# Borrowed and lost electrons in a strong field

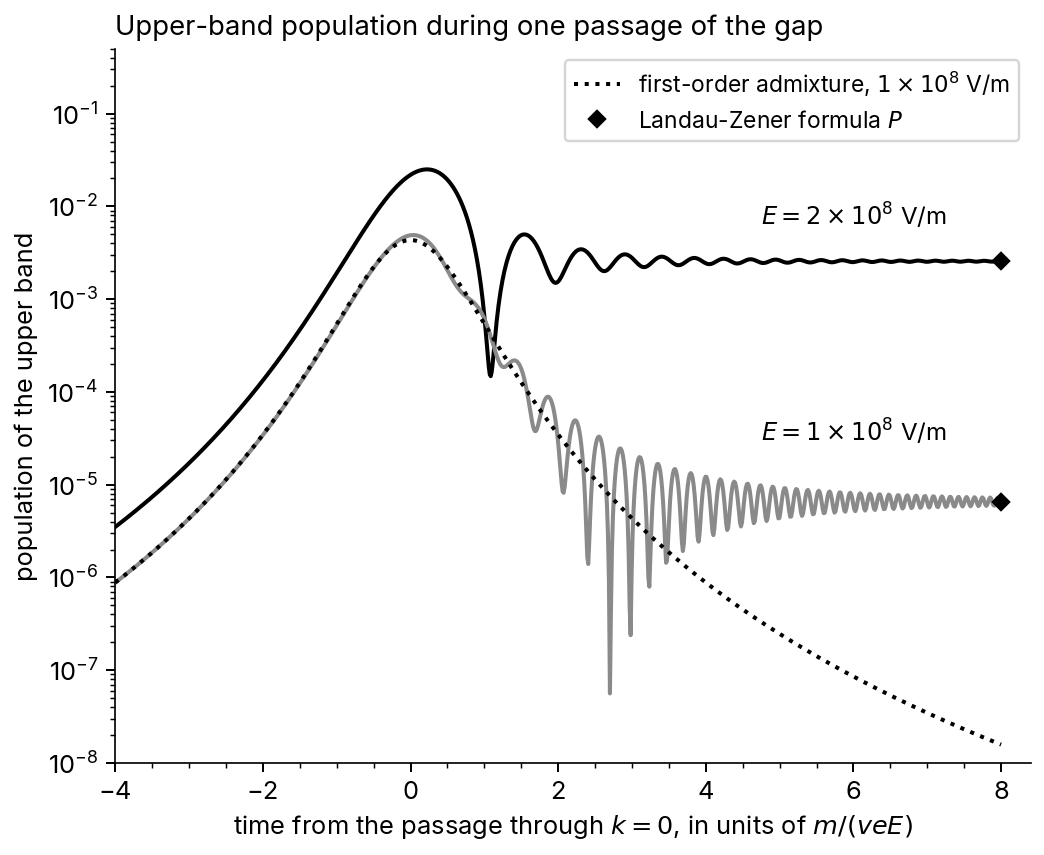

In 1934 Zener proposed that an insulator breaks down when the field pulls electrons across the gap. The number that matters for such a process is the population left in the upper band after an electron has passed the gap. The population during the passage is a different quantity, with a different dependence on the field.

The curves show both for a one-dimensional two-band Dirac model with a gap of 1 eV and a band velocity $v=10^6$ m/s, integrated in time through one passage. Here $m$ is half the gap, and the time unit $m/(veE)$ is 5 fs at $10^8$ V/m.

The hump around time zero is mostly field-induced admixture, which is returned as the electron moves on. The plateau at the right is tunnelling, which is kept. On the grey curve they lie almost three decades apart; on the black curve, about one.

Their scaling explains the difference. At the left edge, doubling the field raises the population by a factor of 4, as expected for an admixture proportional to $E$ in amplitude. The plateau follows

$$P=\exp\!\left(-\frac{\pi m^2}{\hbar veE}\right),$$

so doubling the field replaces $P$ by $\sqrt P$. Take the square root of the value at the grey diamond and you arrive at the black one. Going the other way, to $5\times10^7$ V/m, squares the grey value: $P$ falls to about $4\times10^{-11}$, while the hump remains near $10^{-3}$. The weaker the field, the more completely the admixture outweighs the tunnelling during the passage.

This matters for pulsed fields. If the field is cut off abruptly, $k$ stops and the band populations freeze at the height the curve has reached. A cut at the top of the grey hump therefore leaves hundreds of times more excitation than a completed passage. Sudden switch-on has a similar cost: at $10^8$ V/m, a filled chain of 2000 cells acquires about 0.6 electron-hole pairs from the switching, against 0.013 from tunnelling in one Bloch period. To measure tunnelling, the field must be ramped smoothly and slowly compared with $\hbar/m$.

It also matters for when a simulation may stop. Follow the dotted line to where it drops through the level of the grey plateau. The deepest grey minimum lies close by, because there the admixture and the tunnelled amplitude are nearly equal and can almost cancel. Further right, the ripple fades slowly, since amplitudes interfere, not populations. At time 8 the dotted population is only 0.24 % of $P$, yet its amplitude is 4.9 % of the tunnelled one and can shift the total by about $2\times4.9\,\%\approx10\,\%$. For an order of magnitude, that admixture is negligible; for a one-per-cent value of $P$, average over the ripple or wait longer.